# Uptime and coverage ceiling on fab-wide abatement

## Statement

Let $M>0$ be the mass of unreacted NF₃ that leaves the remote-clean chambers of a fab during an accounting period. Define three mass-weighted fractions:

- **Coverage** $a$: the share of $M$ that comes from chambers connected to an abatement unit.
- **Uptime** $u$: the share of the connected gas that arrives while its unit is operating.
- **Efficiency** $d$: the share of the gas entering operating units that is destroyed, with $0\le d\le 1$.

Gas that meets no operating unit is released unchanged. The emitted fraction of the exhausted NF₃ is then

$$E = 1-a\,u\,d ,\qquad E\ \ge\ E_{\min}=1-a\,u .$$

The abated fraction $1-E$ has the ceiling $a\,u$, which is reached at $d=1$.

The balance counts NF₃ alone, without by-products. If a fraction $q$ of the NF₃ fed to the chambers leaves them unreacted, the emission per mass fed is $qE$.

## Three-stream model

One group of chambers is connected to a single abatement unit, and a second group is unconnected. The unit is up for a fraction $\theta$ of the period and down for the rest. The connected group exhausts NF₃ at the rate $r_1$ while the unit is up and $r_2$ while it is down. The unconnected group exhausts it at the constant rate $r_0$.

Averaged over the period, the total exhaust rate is

$$\bar r=r_0+\theta r_1+(1-\theta)r_2 ,$$

and the definitions give

$$a=\frac{\theta r_1+(1-\theta)r_2}{\bar r},\qquad
u=\frac{\theta r_1}{\theta r_1+(1-\theta)r_2},\qquad
a\,u=\frac{\theta r_1}{\bar r}.$$

Adding the three released streams directly gives

$$E=\frac{r_0+(1-\theta)r_2+(1-d)\,\theta r_1}{\bar r}
=1-\frac{\theta r_1}{\bar r}\,d=1-a\,u\,d .$$

The model therefore reproduces the general statement identically, for any rates with $\theta r_1>0$.

### Numbers

All inputs are assumed model parameters: $r_1=$ 10 mg/s, $r_2=$ 5 mg/s, $r_0=$ 0.1 mg/s, $\theta=$ 0.96 and $d=$ 0.95. They give $a=$ 0.9899 and $u=$ 0.9796. The emitted fraction splits into three parts:

| Origin | Expression | Fraction of exhausted NF₃ |
|---|---|---|
| Unconnected chambers | $1-a$ | 0.0101 |
| Unit down | $a(1-u)$ | 0.0202 |
| Incomplete destruction | $a\,u(1-d)$ | 0.0485 |
| **Total** | $1-a\,u\,d$ | 0.0788 |

Perfect destruction removes the third row and leaves the first two, whose sum is the floor $E_{\min}=$ 0.0303. Within this floor, downtime contributes 2.00 times as much as missing coverage. Nearly full coverage thus leaves a floor set mainly by uptime in this model.

### A target below the floor

Solving $E=E^*$ for the efficiency gives

$$d^*=\frac{1-E^*}{a\,u}.$$

For an assumed target $E^*=$ 0.02, the result is $d^*=$ 1.011. This exceeds 1, so no destruction efficiency meets the target at the present $a$ and $u$. With $a$ unchanged and $d=1$, the target requires $u\ge(1-E^*)/a=$ 0.9900.

The floor line for $d=1$ crosses the target to the right of the present uptime, while the line for $d=$ 0.95 stays above the target even at $u=1$. The figure shows the emitted fraction $E$ against the gas-weighted uptime $u$, with the coverage held at $a=$ 0.9899.

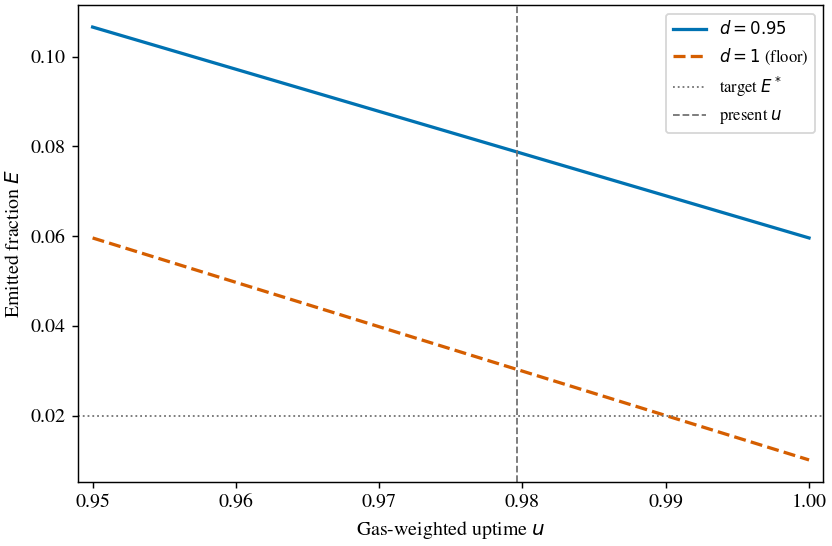

### Gas weighting and clock time

The clock uptime $\theta$ differs from $u$ when the exhaust rate changes during downtime:

$$u-\theta=\frac{\theta(1-\theta)(r_1-r_2)}{\theta r_1+(1-\theta)r_2}.$$

Here $r_2<r_1$, so $u>\theta$. Putting $\theta$ in place of $u$ would give an emitted fraction of 0.0972 instead of 0.0788. The two uptimes agree for $r_1=r_2$.

## Proof of the general statement

Divide the exhausted gas into parcels $i$ of mass $m_i$, each small enough to have a single connection state and a single unit state. Set $c_i=1$ if the parcel comes from a connected chamber and $c_i=0$ otherwise. Set $s_i=1$ if its unit is operating and $s_i=0$ otherwise. Let $d_i$, between 0 and 1, be the destroyed fraction of a treated parcel. With $M=\sum_i m_i$,

$$a=\frac{\sum_i m_ic_i}{M},\qquad
u=\frac{\sum_i m_ic_is_i}{\sum_i m_ic_i},\qquad
d=\frac{\sum_i m_ic_is_id_i}{\sum_i m_ic_is_i},$$

where the denominators are taken to be positive. In the product, each numerator cancels the next denominator:

$$a\,u\,d=\frac{1}{M}\sum_i m_ic_is_id_i .$$

The right-hand side is the destroyed fraction of all exhausted gas. Mass balance for NF₃ gives $E=1-a\,u\,d$. Units may differ in efficiency, because $d$ is weighted by the gas they treat while operating.

At fixed $a$ and $u$,

$$\frac{\partial E}{\partial d}=-a\,u<0 ,$$

so $E$ is smallest at the upper limit $d=1$, where it equals $1-a\,u$. Since $d$ is a weighted mean of the $d_i$, this floor is reached if and only if every treated parcel of nonzero mass is completely destroyed. To lower the floor itself, the product $a\,u$ must rise. $\blacksquare$